# X-ray form factor of the Dirac 1s shell

## Model, conventions and result

An electron of mass $m_e$ obeys the Dirac equation in the field of a fixed point nucleus of charge $Ze$. With $\alpha$ the fine-structure constant, define

$$\zeta=Z\alpha,\qquad \gamma=\sqrt{1-\zeta^2},\qquad 0<\zeta<1 .$$

The derivations use units with $\hbar=m_e=c=1$. Energies are then measured in $m_ec^2$ and include the rest energy, and lengths are measured in $\hbar/(m_ec)=\alpha a_0$, where $a_0$ is the Bohr radius. The potential energy is $V=-\zeta/r$, and the Hamiltonian is

$$H=\begin{pmatrix}1+V&\boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p&-1+V\end{pmatrix}.$$

An $s_{1/2}$ state, with Dirac quantum number $\kappa=-1$, is written as

$$\psi_\mu(\mathbf r)=\frac{1}{\sqrt{4\pi}\,r}\begin{pmatrix}G(r)\,\chi_\mu\\ -iF(r)\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi_\mu\end{pmatrix},$$

where $\chi_\mu$ is a unit Pauli spinor with projection $\mu=\pm\tfrac12$ and $G$, $F$ are real. The equation $H\psi=E\psi$ becomes

$$G'=\frac Gr+\Big(1+E+\frac\zeta r\Big)F,\qquad F'=-\frac Fr+\Big(1-E-\frac\zeta r\Big)G. \tag{1}$$

Since $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$, the probability density is spherical and independent of $\mu$:

$$\rho(r)=\frac{P(r)}{4\pi r^2},\qquad P=G^2+F^2,\qquad \int_0^\infty P\,dr=1 .$$

As the boundary condition at the nucleus we require a finite potential energy, $\int_0^\infty P\,dr/r<\infty$.

For X-rays of wavelength $\lambda$ scattered elastically through the angle $2\theta$, the scattering vector has length $q=4\pi\sin\theta/\lambda$. The form factor per electron is defined as the Fourier transform of the density. Integration over directions gives

$$f(q)=\int\rho\,e^{i\mathbf q\cdot\mathbf r}\,d^3r=\int_0^\infty P(r)\,\frac{\sin qr}{qr}\,dr . \tag{2}$$

The filled shell is taken to be one Slater determinant of the two orbitals $\mu=\pm\tfrac12$. Their densities add, so the shell has the form factor $2f$.

The result to be derived is

$$\boxed{f(q)=\frac{\sin(2\gamma\arctan x)}{2\gamma x\,(1+x^2)^{\gamma}}},\qquad x=\frac{qa_0}{2Z}. \tag{3}$$

In the units of the derivations $a_0=1/\alpha$, so that $x=q/(2\zeta)$.

## First derivation: transforming the wave function

### The spinor

We seek a solution of (1) in which both components have the same nodeless radial shape,

$$G=A\,r^{s}e^{-br},\qquad F=-tG,$$

with constants $A$, $s$, $b$ and $t$. After division by $G$, each equation in (1) contains a term in $1/r$ and a constant term, which must balance separately. This gives four conditions:

$$1-s=\zeta t,\qquad (1+s)\,t=\zeta,\qquad b=(1+E)\,t,\qquad bt=1-E .$$

The first two require $s^2=1-\zeta^2$. The root $s=-\gamma$ makes $P/r$ behave as $r^{-2\gamma-1}$, which is not integrable at the origin, so the boundary condition selects $s=\gamma$. It follows that

$$t=\frac{\zeta}{1+\gamma}=\frac{1-\gamma}{\zeta},\qquad t^2=\frac{1-\gamma}{1+\gamma}.$$

The last two conditions give $t^2=(1-E)/(1+E)$. Comparison of the two expressions for $t^2$ yields $E=\gamma$, and then $b=(1+\gamma)t=\zeta$. This nodeless solution is the $1s_{1/2}$ state.

Its radial density is $P=A^2(1+t^2)\,r^{2\gamma}e^{-2\zeta r}$, with $1+t^2=2/(1+\gamma)$. Both the normalisation and the transform follow from Euler's integral,

$$\int_0^\infty r^{\nu-1}e^{-pr}\,dr=\frac{\Gamma(\nu)}{p^{\nu}},\qquad \nu>0,\quad \operatorname{Re}p>0, \tag{4}$$

in which the power is on its principal branch. Setting $\nu=2\gamma+1$ and $p=2\zeta$ fixes the constant:

$$A^2=\frac{1+\gamma}{2}\,\frac{(2\zeta)^{2\gamma+1}}{\Gamma(2\gamma+1)},\qquad P(r)=\frac{(2\zeta)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2\zeta r}. \tag{5}$$

### The transform

Insert (5) into (2) and write $\sin qr=\operatorname{Im}e^{iqr}$:

$$f=\frac{(2\zeta)^{2\gamma+1}}{q\,\Gamma(2\gamma+1)}\operatorname{Im}\int_0^\infty r^{2\gamma-1}e^{-(2\zeta-iq)r}\,dr .$$

This is (4) with $\nu=2\gamma$ and $p=2\zeta(1-ix)$, whose real part is positive for every real $q$. Using $\Gamma(2\gamma+1)=2\gamma\,\Gamma(2\gamma)$ and $q=2\zeta x$, we obtain

$$f=\frac{\operatorname{Im}\,(1-ix)^{-2\gamma}}{2\gamma x}. \tag{6}$$

In polar form $1-ix=(1+x^2)^{1/2}e^{-i\arctan x}$, and therefore

$$\operatorname{Im}\,(1-ix)^{-2\gamma}=\frac{\sin(2\gamma\arctan x)}{(1+x^2)^{\gamma}}. \tag{7}$$

Equations (6) and (7) together give (3).

## Second derivation: summing the radial moments

The second route does not solve for $G$ and $F$. It extracts the moments $\langle r^n\rangle$ from (1) by linear algebra and rebuilds $f$ from them.

### Relations between moments

Besides $P$, introduce the bilinear combinations

$$S=G^2-F^2,\qquad T=2GF .$$

Differentiating them and substituting (1) gives a closed linear system:

$$\begin{aligned}P'&=\frac{2S}{r}+2T,\\ S'&=\frac{2P}{r}+2\Big(E+\frac\zeta r\Big)T,\\ T'&=2P-2\Big(E+\frac\zeta r\Big)S.\end{aligned}$$

Consider a bound state with $|E|<1$ whose radial density $P$ vanishes at the origin and falls faster than any power of $r$ at infinity. Because $|S|\le P$ and $|T|\le P$, the same holds for $S$ and $T$. Define

$$P_n=\int_0^\infty r^nP\,dr=\langle r^n\rangle,$$

and define $S_n$ and $T_n$ likewise. These integrals exist for $n\ge-1$. Multiply the three equations by $r^n$ with $n\ge0$ and integrate by parts. The boundary terms vanish, leaving the hypervirial relations

$$-nP_{n-1}=2S_{n-1}+2T_n, \tag{8}$$

$$-nS_{n-1}=2P_{n-1}+2ET_n+2\zeta T_{n-1}, \tag{9}$$

$$-nT_{n-1}=2P_n-2ES_n-2\zeta S_{n-1}. \tag{10}$$

Write (8) and (9) at order $n+1$ and eliminate $T_{n+1}$. The result is a constraint among moments of the same order:

$$\big[(n+1)E-2\big]P_n+(2E-n-1)\,S_n-2\zeta T_n=0. \tag{11}$$

### Starting values

At $n=0$, equation (8) gives $S_{-1}=-T_0$. With $P_0=1$, equations (10) and (11) then read

$$1-ES_0+\zeta T_0=0,\qquad E-2+(2E-1)S_0-2\zeta T_0=0 .$$

Adding twice the first to the second gives $S_0=E$, and hence $T_0=-(1-E^2)/\zeta$.

The state is now selected through its energy. Sommerfeld's fine-structure formula for the point Coulomb field, with principal quantum number $N$, is

$$E=\left[1+\frac{\zeta^2}{\big(N-|\kappa|+\sqrt{\kappa^2-\zeta^2}\,\big)^2}\right]^{-1/2}.$$

For $N=1$ and $\kappa=-1$ it gives $E=\gamma$. The starting values are therefore

$$(P_0,S_0,T_0)=(1,\gamma,-\zeta).$$

### The recursion

For $n\ge1$, equation (8) fixes $T_n$ from the moments of order $n-1$. Equations (10) and (11) then form a linear system for $P_n$ and $S_n$. With (10) divided by 2, its determinant is

$$\begin{vmatrix}1&-E\\ (n+1)E-2&2E-n-1\end{vmatrix}=-(n+1)(1-E^2).$$

This is nonzero, so each order determines the next uniquely.

Suppose that $S_{n-1}=\gamma P_{n-1}$ and $T_{n-1}=-\zeta P_{n-1}$, as holds for $n=1$. Try the same proportions at order $n$, namely $S_n=\gamma P_n$ and $T_n=-\zeta P_n$. The left side of (11) becomes $2(\gamma^2+\zeta^2-1)P_n$, which is zero. Equations (8) and (10) both reduce to

$$2\zeta P_n=(n+2\gamma)\,P_{n-1}.$$

The trial values with this $P_n$ satisfy all three equations, and by uniqueness they are the solution. Induction gives

$$\langle r^n\rangle=\frac{(2\gamma+1)_n}{(2\zeta)^n}, \tag{12}$$

where $(a)_n=a(a+1)\cdots(a+n-1)$ and $(a)_0=1$.

### Summation and continuation

By (12) and the ratio test, the series $\sum_n u^n\langle r^n\rangle/n!$ converges for $0\le u<2\zeta$. Its terms are nonnegative, so monotone convergence shows that $\langle e^{ur}\rangle$ is finite in this range. For $q<2\zeta$, the partial sums of the power series of $\sin(qr)/(qr)$ are bounded in magnitude by $e^{qr}$. Dominated convergence then allows (2) to be integrated term by term:

$$f=\sum_{k=0}^\infty\frac{(-1)^kq^{2k}\langle r^{2k}\rangle}{(2k+1)!}=\sum_{k=0}^\infty\frac{(-1)^k(2\gamma+1)_{2k}}{(2k+1)!}\,x^{2k},\qquad |x|<1. \tag{13}$$

Now $(2\gamma+1)_{2k}=(2\gamma)_{2k+1}/(2\gamma)$, and the binomial series is

$$(1\mp ix)^{-2\gamma}=\sum_{n=0}^\infty\frac{(2\gamma)_n}{n!}\,(\pm ix)^n .$$

The difference of these two series keeps the odd powers, which are the terms of (13) multiplied by $4i\gamma x$. Thus

$$f=\frac{(1-ix)^{-2\gamma}-(1+ix)^{-2\gamma}}{4i\gamma x},\qquad |x|<1. \tag{14}$$

It remains to remove the restriction on $x$. For complex $q$ we have $|\sin(qr)/(qr)|\le e^{|\operatorname{Im}q|\,r}$, so the finiteness of $\langle e^{ur}\rangle$ makes the integral (2) analytic in the strip $|\operatorname{Im}x|<1$. The right side of (14) is analytic in the same strip, because $1\pm ix$ have positive real parts there and the singularity at $x=0$ is removable. By the identity theorem the two functions agree throughout the strip, which contains the whole real axis.

For real $x$, substituting $1\pm ix=(1+x^2)^{1/2}e^{\pm i\arctan x}$ into (14) gives (3).

## What each route assumes

**Shared premises.** Both routes start from the one-electron Dirac equation with a fixed point nucleus, the potential $-\zeta/r$ and $0<Z\alpha<1$. Both impose a finite potential energy and define $f$ as the transform of the density $\psi^\dagger\psi$, which contains the large and the small component. The factor 2 for the shell rests on the further premise that the two electrons occupy these orbitals independently.

**The wave-function route.** This route starts from a trial form in which $G$ and $F$ are proportional, and justifies it by substitution. It identifies the 1s state as the nodeless solution and obtains $E=\gamma$ as a result. Its analytic tool is Euler's integral for complex $p$, which covers all real $q$ at once. It delivers the spinor and the density along with the form factor.

**The moment route.** This route assumes no functional form for $G$ or $F$. It takes the existence of the bound state and its energy $E=\gamma$ from Sommerfeld's formula, and it requires the behaviour at the origin and at infinity that removes the boundary terms. Relations (8) to (11) hold for any $\kappa=-1$ bound state that meets these conditions; the 1s state enters through the value of $E$. The moment series has radius of convergence 1 in $x$, so larger momentum transfers require analytic continuation. The analyticity needed for that step follows from the moments themselves.

## Limiting forms

**Nonrelativistic limit.** Let $\gamma\to1$ at fixed $x$. Since $\sin(2\arctan x)=2x/(1+x^2)$, equation (3) becomes

$$f_{\rm nr}=\frac{1}{(1+x^2)^2}. \tag{15}$$

**Small momentum transfer.** The first two terms of (13) are

$$f=1-\frac{(\gamma+1)(2\gamma+1)}{3}\,x^2+O(x^4).$$

For $\gamma<1$ the coefficient of $-x^2$ is less than its nonrelativistic value 2, so the Dirac form factor initially falls more slowly. This expresses the contraction of the shell, for (12) gives, in ordinary units,

$$\langle r^2\rangle=\frac{(\gamma+1)(2\gamma+1)}{2}\,\frac{a_0^2}{Z^2},$$

compared with $3a_0^2/Z^2$ at $\gamma=1$.

**Large momentum transfer.** Inserting $\arctan x=\pi/2-1/x+O(x^{-3})$ into (3) gives

$$f=\frac{\sin\pi\gamma}{2\gamma}\,x^{-(2\gamma+1)}-\cos(\pi\gamma)\,x^{-(2\gamma+2)}+O\big(x^{-(2\gamma+3)}\big). \tag{16}$$

For $0<\gamma<1$ the first coefficient is nonzero, and $f$ decays as $q^{-(2\gamma+1)}$. At $\gamma=1$ that coefficient vanishes, and the second term supplies the $q^{-4}$ decay of (15). For $\tfrac12<\gamma<1$ both terms are positive, and they are equal at

$$x_c=\frac{2\gamma}{\tan[\pi(1-\gamma)]}.$$

The first term exceeds the second for $x>x_c$.

## The germanium K shell

As a model of the germanium 1s core, take two independent electrons in the unscreened field of a point nucleus with $Z$ = 32. The numbers below belong to this model. Its parameters are $\zeta$ = 0.2335 and $\gamma$ = 0.97235. At $\sin\theta/\lambda$ = 2 Å⁻¹, the momentum transfer is $q$ = 25.13 Å⁻¹, which gives $x$ = 0.2078.

The closed form (3) yields $f$ = 0.92142. Since $x<1$, the moment series (13) applies directly as well. Its partial sums through $x^2$, $x^4$ and $x^6$ are 0.91640, 0.92170 and 0.92140.

| Quantity | Dirac | Nonrelativistic |
|---|---|---|
| Root-mean-square radius (pm) | 2.818 | 2.864 |
| Form factor per electron, $f$ | 0.92142 | 0.91892 |
| Form factor of the shell, $2f$ | 1.8428 | 1.8378 |

Relativity reduces the root-mean-square radius by 1.61 %. It raises the form factor of the shell by 0.0050 electrons, or 0.27 %. The two terms of (16) become equal at $x_c$ = 22.3, more than a hundred times the present value of $x$. At this momentum transfer the shell is thus in the range of the moment expansion, where the relativistic increase of $f$ reflects the contraction of the 1s density.

The scaled momentum transfer $x$ is varied in the figure at fixed $Z$ = 32, with the Dirac form factor (3) and its nonrelativistic limit (15) drawn on logarithmic axes. The two curves nearly coincide at the tabulated value $x$ = 0.2078 and separate at large $x$. Beyond $x_c$ the Dirac curve approaches the first term of (16), which decays with the exponent $2\gamma+1$ = 2.94, whereas the nonrelativistic curve falls as $x^{-4}$.

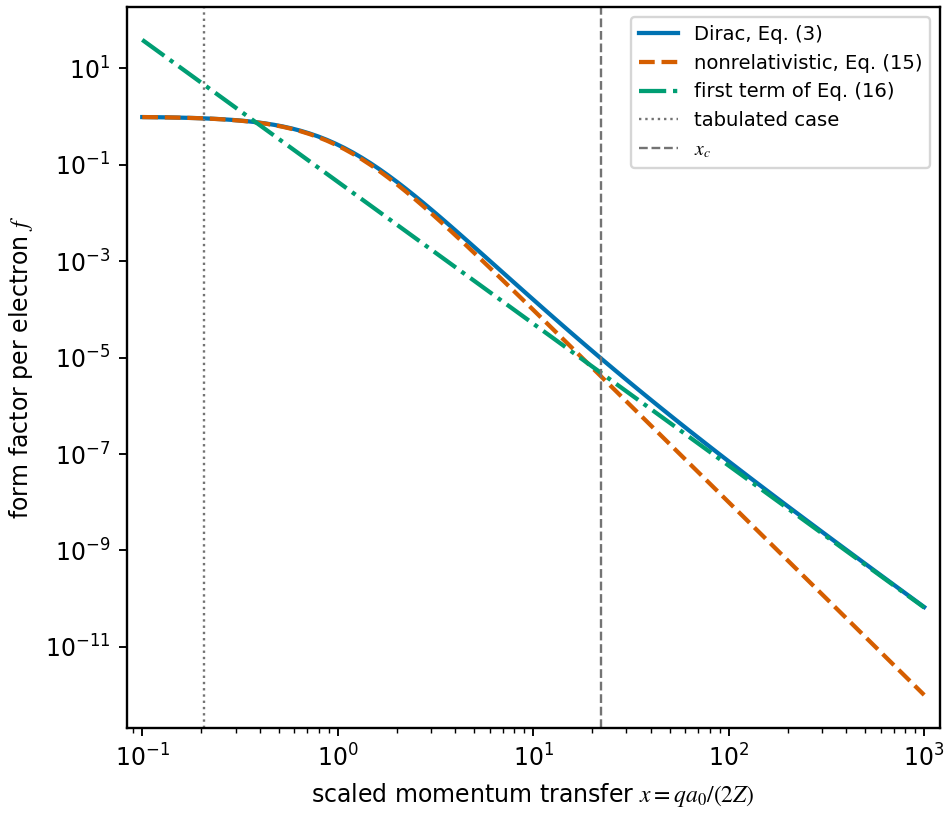

